\section*{Square-root plus linear law of early void growth}

\subsection*{Statement}

A void that spans the full section at the cathode end of a line under uniform tension $\sigma_0$ has, before the far end is felt, the length
\begin{equation}
L(t)=\frac{2\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}+\frac{D}{kT}\,|Z^*|e\rho j\,t ,
\qquad \kappa=\frac{DB\Omega}{kT}.
\label{law}
\end{equation}
The first term is the relief of the stored tension, and the second is the drift of atoms in the electron wind.

\paragraph{Conventions.} The line lies along $x\ge 0$, with its cathode end at $x=0$. Electrons flow towards $+x$, and the wind force on an atom, $|Z^*|e\rho j$, points the same way. Here $e>0$, $j>0$ is the magnitude of the current density, $\rho$ is the resistivity and $Z^*$ the effective charge number. The stress $\sigma$ is hydrostatic and positive in tension. $D$ is the atomic diffusivity averaged over the section, $\Omega$ the atomic volume, $k$ the Boltzmann constant and $J$ the atomic flux towards $+x$. The modulus $B$ is defined by $\sigma=B\delta$, where $\delta$ is the fraction of atoms missing from a slice of fixed volume.

\paragraph{Premises.}
\begin{itemize}
\item The confinement is rigid, each slice of the line keeps its volume, and $\sigma\ll B$ in magnitude.
\item $T$, $D$, $\rho$, $j$, $Z^*$ and $B$ are constant and uniform.
\item No atoms enter through the cathode end. A conducting liner carries the current past the void and transports no atoms of the line.
\item The void opens across the section at $t=0$ with zero length. Its surface is at $\sigma=0$, without a capillary term.
\item $L\ll\sqrt{\kappa t}$, so the condition at the void edge is imposed at $x=0$.
\end{itemize}

\subsection*{Problem 1: the equation for the tension}

Show that the flux and the tension obey
\begin{equation}
J=\frac{D}{kT}\left(\frac{\partial\sigma}{\partial x}+G\right),\qquad
\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad
G=\frac{|Z^*|e\rho j}{\Omega}.
\label{transport}
\end{equation}

\paragraph{Solution.} An atom added where the tension is $\sigma$ gains the work $\Omega\sigma$, so its chemical potential is $\mu=\mu_0-\Omega\sigma$. The total driving force along the line is therefore
\begin{equation}
f=-\frac{\partial\mu}{\partial x}+|Z^*|e\rho j
=\Omega\left(\frac{\partial\sigma}{\partial x}+G\right).
\end{equation}
The Nernst--Einstein relation gives the drift velocity $Df/(kT)$. Multiplication by the atomic density $1/\Omega$, taken to lowest order in $\sigma/B$, gives the stated flux.

A slice with the missing fraction $\delta=\sigma/B$ holds
\begin{equation}
n=\frac{1}{\Omega}\left(1-\frac{\sigma}{B}\right)
\label{density}
\end{equation}
atoms per unit volume. Conservation, $\partial n/\partial t=-\partial J/\partial x$, then becomes
\begin{equation}
\frac{\partial\sigma}{\partial t}=B\Omega\,\frac{\partial J}{\partial x}.
\end{equation}
Because $G$ is uniform, it drops out of $\partial J/\partial x$. What remains is the diffusion equation with $\kappa=DB\Omega/(kT)$. The current acts on the tension through the boundaries.

\subsection*{Problem 2: the relaxed zone beside the void}

For a half-infinite line with $\sigma(x,0)=\sigma_0$ and $\sigma(0,t)=0$, show that
\begin{equation}
\sigma(x,t)=\sigma_0\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{\kappa t}}\right),\qquad
\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=\frac{\sigma_0}{\sqrt{\pi\kappa t}}.
\label{profile}
\end{equation}

\paragraph{Solution.} The data contain no length, so set $\sigma=\sigma_0 f(\eta)$ with $\eta=x/(2\sqrt{\kappa t})$. The two sides of the diffusion equation are
\begin{equation}
\frac{\partial\sigma}{\partial t}=-\frac{\sigma_0\eta}{2t}f'(\eta),\qquad
\kappa\frac{\partial^2\sigma}{\partial x^2}=\frac{\sigma_0}{4t}f''(\eta).
\end{equation}
Equating them gives $f''=-2\eta f'$, hence $f'=A\,e^{-\eta^2}$ with a constant $A$. The conditions $f(0)=0$ and $f(\infty)=1$ fix $A=2/\sqrt{\pi}$ and make $f$ the error function. The slope at the void is
\begin{equation}
\sigma_0 f'(0)\,\frac{\partial\eta}{\partial x}
=\sigma_0\,\frac{2}{\sqrt{\pi}}\,\frac{1}{2\sqrt{\kappa t}}
=\frac{\sigma_0}{\sqrt{\pi\kappa t}} .
\end{equation}

\subsection*{Problem 3: the length of the void}

Deduce the law (\ref{law}) from the flux at the void edge.

\paragraph{Solution.} At the edge $\sigma=0$, so the metal there holds $1/\Omega$ atoms per unit volume. Lengthening the void by $dL$ removes $dL/\Omega$ atoms per unit area, and these leave as $J(0,t)\,dt$. With (\ref{transport}), (\ref{profile}) and $D\Omega/(kT)=\kappa/B$,
\begin{equation}
\frac{dL}{dt}=\Omega J(0,t)
=\frac{\kappa}{B}\left(\frac{\sigma_0}{\sqrt{\pi\kappa t}}+G\right).
\end{equation}
The first term is integrable at $t=0$. Integration from $L(0)=0$ gives
\begin{equation}
L(t)=\frac{2\sigma_0}{B}\sqrt{\frac{\kappa t}{\pi}}+\frac{\kappa G}{B}\,t .
\label{short}
\end{equation}
Since $\kappa G/B=D|Z^*|e\rho j/(kT)$, this is (\ref{law}). Division by $\sqrt{\kappa t}$ turns the premise on the void edge into a condition on the data:
\begin{equation}
\frac{L}{\sqrt{\kappa t}}=\frac{2}{\sqrt{\pi}}\frac{\sigma_0}{B}+\frac{G\sqrt{\kappa t}}{B}\ll 1 .
\label{edge}
\end{equation}

\subsection*{Problem 4: atom budget and crossover}

(a) Show that each term of the law is a separate entry in the atom budget. (b) Show that the terms are equal at
\begin{equation}
t_c=\frac{4\sigma_0^2}{\pi\kappa G^2},\qquad L(t_c)=\frac{8\sigma_0^2}{\pi BG},
\label{cross}
\end{equation}
and find the local exponent $d\ln L/d\ln t$ there.

\paragraph{Solution.} (a) Integrate the conservation law from the void to a station $X$ and use (\ref{density}). With $dL/dt=\Omega J(0,t)$ this gives
\begin{equation}
L(t)=\Omega\int_0^t J(X,t')\,dt'+\frac1B\int_0^X\left[\sigma_0-\sigma(x,t)\right]dx .
\label{budget}
\end{equation}
Let $X\to\infty$ in the half-infinite line. The tension is uniform there, so the first integral is the drift $\kappa Gt/B$. The second is
\begin{equation}
\frac{\sigma_0}{B}\int_0^\infty \mathrm{erfc}\!\left(\frac{x}{2\sqrt{\kappa t}}\right)dx
=\frac{\sigma_0}{B}\,\frac{2\sqrt{\kappa t}}{\sqrt{\pi}} ,
\end{equation}
the square-root term. These atoms have gone into the relaxed zone and lowered its tension.

(b) Equality of the terms in (\ref{short}) requires $2\sigma_0/\sqrt{\pi}=G\sqrt{\kappa t}$, which gives $t_c$. The length is then twice the drift term, $2\kappa Gt_c/B$, which gives $L(t_c)$. The diffusivity has cancelled from this length: with the other parameters fixed, a faster path brings the crossover earlier but leaves the void equally long at that moment.

The square-root term contributes the exponent $1/2$ and the drift term the exponent 1, each weighted by its share of $L$. At $t_c$ the shares are equal and the local exponent is $3/4$.

\subsection*{Problem 5: when the far end is felt}

Let the line end at $x=\ell$ with a barrier that blocks atoms, and let $L_\ell$ be the void length in this finite line. Put $\lambda=\ell/(2\sqrt{\kappa t})$ and
\begin{equation}
g_1(z)=\frac{e^{-z^2}}{\sqrt{\pi}}-z\,\mathrm{erfc}\,z,\qquad
g_2(z)=\frac14\left[\mathrm{erfc}\,z-2z\,g_1(z)\right].
\end{equation}
Show that the law (\ref{law}) overestimates $L_\ell$ by at most
\begin{equation}
0\le L-L_\ell\le \frac{4\sigma_0\sqrt{\kappa t}}{B}\,g_1(2\lambda)+\frac{8\kappa Gt}{B}\,g_2(\lambda).
\label{bound}
\end{equation}

\paragraph{Solution.} Let $u=\sigma_0-\sigma$. It obeys the same diffusion equation, starts from zero, equals $\sigma_0$ at $x=0$, and has the slope $G$ at $x=\ell$, where $J=0$. With $q=\sqrt{s/\kappa}$ its Laplace transform is
\begin{equation}
\hat u=\frac{\sigma_0}{s}\,\frac{\cosh q(\ell-x)}{\cosh q\ell}
+\frac{G}{sq}\,\frac{\sinh qx}{\cosh q\ell}.
\end{equation}
Because $J(\ell,t)=0$, the budget (\ref{budget}) with $X=\ell$ reduces to $BL_\ell=\int_0^\ell u\,dx$. Thus
\begin{equation}
B\hat L_\ell=\frac{\sigma_0\sqrt{\kappa}}{s^{3/2}}\tanh q\ell
+\frac{\kappa G}{s^2}\left(1-\frac{1}{\cosh q\ell}\right).
\end{equation}
Expand in decaying exponentials:
\begin{equation}
\tanh z=1+2\sum_{m\ge1}(-1)^m e^{-2mz},\qquad
\frac{1}{\cosh z}=2\sum_{m\ge0}(-1)^m e^{-(2m+1)z}.
\end{equation}
The function $\mathrm{erfc}(a/2\sqrt t)$ has the transform $e^{-a\sqrt s}/s$. Integrating this pair over $a$ from $a$ to infinity, once and then again, gives
\begin{equation}
2\sqrt t\,g_1\!\left(\frac{a}{2\sqrt t}\right)\leftrightarrow\frac{e^{-a\sqrt s}}{s^{3/2}},\qquad
4t\,g_2\!\left(\frac{a}{2\sqrt t}\right)\leftrightarrow\frac{e^{-a\sqrt s}}{s^{2}},
\end{equation}
since $g_1(z)=\int_z^\infty\mathrm{erfc}\,y\,dy$ and $g_2(z)=\int_z^\infty g_1(y)\,dy$. Inversion term by term yields
\begin{align}
L_\ell={}&\frac{2\sigma_0\sqrt{\kappa t}}{B}\left[\frac{1}{\sqrt\pi}+2\sum_{m\ge1}(-1)^m g_1(2m\lambda)\right]\nonumber\\
&+\frac{\kappa Gt}{B}\left[1-8\sum_{m\ge0}(-1)^m g_2\big((2m+1)\lambda\big)\right].
\end{align}
Both $g_1$ and $g_2$ are positive and decrease to zero. Each alternating sum therefore has the sign of its first term and is no larger than it in magnitude, which proves (\ref{bound}). As $\lambda\to\infty$ the bound vanishes relative to $L$, and this limit is the meaning of ``before the far end is felt''.

\subsection*{Problem 6: an aluminium polycrystalline line}

A confined polycrystalline Al line of length 0.1~mm is held at 473~K and carries 10000~A/mm$^2$. A full-section void opens at its cathode end. Find the void length after 900, 3600 and 14400~s, the crossover, and the largest possible error from the far end.

\paragraph{Data.} The compiled room-temperature stiffnesses listed by Blaschke are $C_{11}=$ 106.75~GPa and $C_{12}=$ 60.41~GPa; the model uses them unchanged at the line temperature. The remaining parameters are assumed: $\sigma_0=$ 200~MPa, $D=$ 100~nm$^2$/s, $\Omega=$ 0.017~nm$^3$, $|Z^*|=$ 4 and $\rho=$ 50~n$\Omega\,$m. The lengths and times below are those of this model line.

\paragraph{Solution.} \emph{Modulus.} Let the missing atoms be taken equally from all three directions. In a slice of fixed volume the remaining lattice is then stretched by $\delta/3$ along each cube axis. Each normal stress is
\begin{equation}
\sigma=C_{11}\frac{\delta}{3}+2C_{12}\frac{\delta}{3},\qquad\text{so}\qquad
B=\frac{C_{11}+2C_{12}}{3}.
\end{equation}
An isotropic strain gives this same isotropic stress in a cubic grain of any orientation, so the value holds for the polycrystal. It is $B=$ 75.9~GPa.

\emph{Transport.} The definitions give $\kappa=$ 0.0197~$\mu$m$^2$/s and $G=$ 18.8~MPa/$\mu$m.

\emph{Lengths.} Equation (\ref{law}) gives the following values.

\begin{center}
\begin{tabular}{rrrr}
\hline
Time (s) & Square-root term (nm) & Drift term (nm) & $L$ (nm)\\
\hline
900 & 12.5 & 4.42 & 17.0\\
3600 & 25.1 & 17.7 & 42.7\\
14400 & 50.2 & 70.7 & 121\\
\hline
\end{tabular}
\end{center}

From one row to the next the time grows fourfold, the square-root term doubles and the drift term grows fourfold. Stress relief supplies the larger part in the first two rows, and drift does so in the last.

\emph{Crossover.} Equation (\ref{cross}) places it at $t_c=$ 7260~s, when the void is 71.2~nm long.

Which of the two terms supplies more of the void as it grows? The figure shows $L$ from (\ref{law}) and its two terms against time for the model line, with $T=$ 473~K, $j=$ 10000~A/mm$^2$, $\sigma_0=$ 200~MPa and $D=$ 100~nm$^2$/s held fixed. The square-root term rises steeply at first and then flattens, and the straight drift line overtakes it at $t_c$.

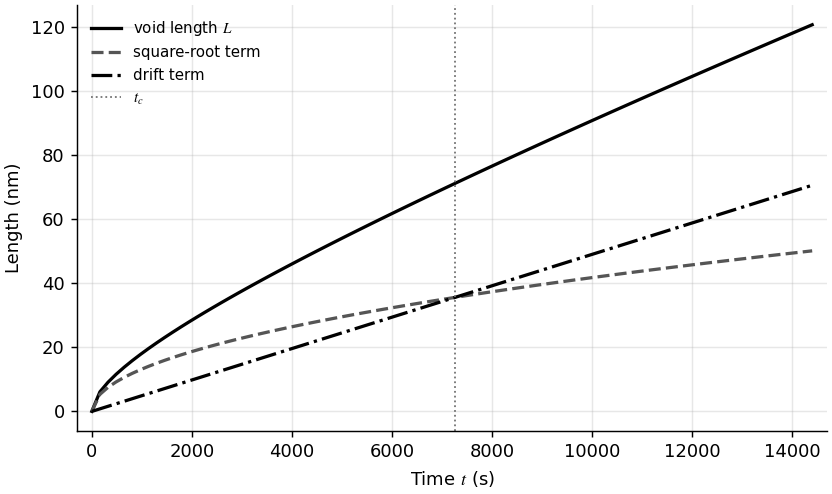

\emph{Premises.} The ratio (\ref{edge}) grows with time. At the last time it is 0.00717, so the void edge has moved by a small part of the diffusion length. At that time $\lambda=$ 2.97, and the bound (\ref{bound}) amounts to 2.9 parts per million of $L$. The far end has not yet been felt, and the square-root plus linear law describes the growth of this model void over the whole table.